# Finding stripe width and supply rate from two growth rates

A mask carries a periodic array of long Si seed stripes with period $p=$ 500 µm. The data below are made for this exercise and rounded; $x$ is measured from a stripe's centre, and errors are independent standard errors.

| Position $x$ (µm) | Local growth rate (nm/s) | Relative rate error (%) |
|---|---|---|
| 0 | $G_0=$ 3.19 | $\varepsilon_0=$ 1 |
| $x_1=$ 8 | $G_1=$ 5.30 | $\varepsilon_1=$ 1 |

The position $x_1$ has standard error $\sigma_x=$ 0.1 µm, and $p$ is taken as exact. **Find the absorbing width $w$ and the rate $G_{av}$ averaged over the whole period.**

## Model

Assume steady diffusion with constant diffusivity, no gas-phase reaction or flow, and a flat surface. The precursor concentration $c$ vanishes on the stripes, the mask passes no flux, and far above $\partial c/\partial y\to g$. Growth rate is proportional to incoming flux.

With $z=x+iy$, $\alpha=\pi w/(2p)$ and $s=\sin\alpha$, take in the cell $|x|<p/2$, $y>0$

$$c=g\,\mathrm{Im}\,\Phi,\qquad \Phi=\frac{p}{\pi}\arcsin\frac{\sin(\pi z/p)}{s}.$$

- On the stripe, $\Phi$ is real, so $c=0$.
- On the mask and on the cell's sides, $\mathrm{Re}\,\Phi$ is constant, so the Cauchy–Riemann equations give zero normal flux.
- Far above, $c\to g\,[y+(p/\pi)\ln(1/s)]$, which has the required gradient.

At the stripe, $\partial c/\partial y=g\,\Phi'(x)$. Flux conservation makes $g$ the period average of the surface gradient, hence

$$G(x)=G_{av}\frac{\cos(\pi x/p)}{\sqrt{s^2-\sin^2(\pi x/p)}},\qquad |x|<\frac w2 .$$

The share of the deposit within $|x|<X\le w/2$ is $(2/\pi)\arcsin[\sin(\pi X/p)/s]$. It reaches 1 at $X=w/2$. At a small distance $\delta$ inside an edge, $G\simeq G_{av}\sqrt{p\cot\alpha/(2\pi\delta)}$, an integrable peak.

## Inversion

Let $\theta=\pi x_1/p$ and $r=G_1/G_0$. Since $G_0=G_{av}/s$,

$$r^2=\frac{s^2\cos^2\theta}{s^2-\sin^2\theta}\;\Rightarrow\; s=\frac{r\sin\theta}{\sqrt{r^2-\cos^2\theta}},$$

$$w=\frac{2p}{\pi}\arcsin s,\qquad G_{av}=sG_0 .$$

For $r>1$ this gives $\sin\theta<s<1$, so there is one admissible width. Here $r=$ 1.66 and $s=$ 0.06287.

The plot below shows the growth rate $G(x)$ on one half of the stripe, stopping just short of the edge, for $p=$ 500 µm and the values of $s$ and $G_{av}$ found from the two readings. The curve passes through both given rates, as the inversion requires, and climbs ever more steeply towards the edge. The period average $G_{av}$ lies far below even the rate at the stripe's centre.

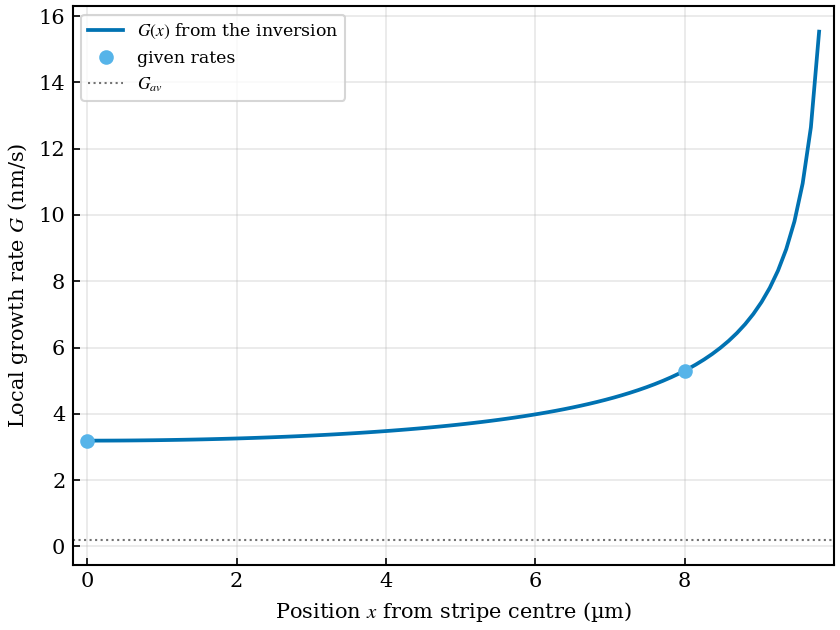

## Error propagation

Differentiating $\ln s$ gives, to first order,

$$\delta\ln s=-A\,(\delta\ln G_1-\delta\ln G_0)+B\,\delta\theta,$$

$$A=\frac{\cos^2\theta}{r^2-\cos^2\theta},\qquad B=\cot\theta\,\frac{r^2-1}{r^2-\cos^2\theta}.$$

With $\sigma_\theta=\pi\sigma_x/p$ and $\delta\ln G_{av}=\delta\ln G_0+\delta\ln s$,

$$\sigma_w=\frac{2p}{\pi}\tan\alpha\,\sqrt{A^2(\varepsilon_0^2+\varepsilon_1^2)+B^2\sigma_\theta^2},$$

$$\frac{\sigma_{G_{av}}}{G_{av}}=\sqrt{(1+A)^2\varepsilon_0^2+A^2\varepsilon_1^2+B^2\sigma_\theta^2}.$$

## Answer

- $w=$ 20.03 ± 0.30 µm
- $G_{av}=$ 0.2006 ± 0.0042 nm/s

The position error contributes more to the variance of $w$ than the two rate errors together. For $G_{av}$ the order is reversed: the rate errors together contribute more than the position error.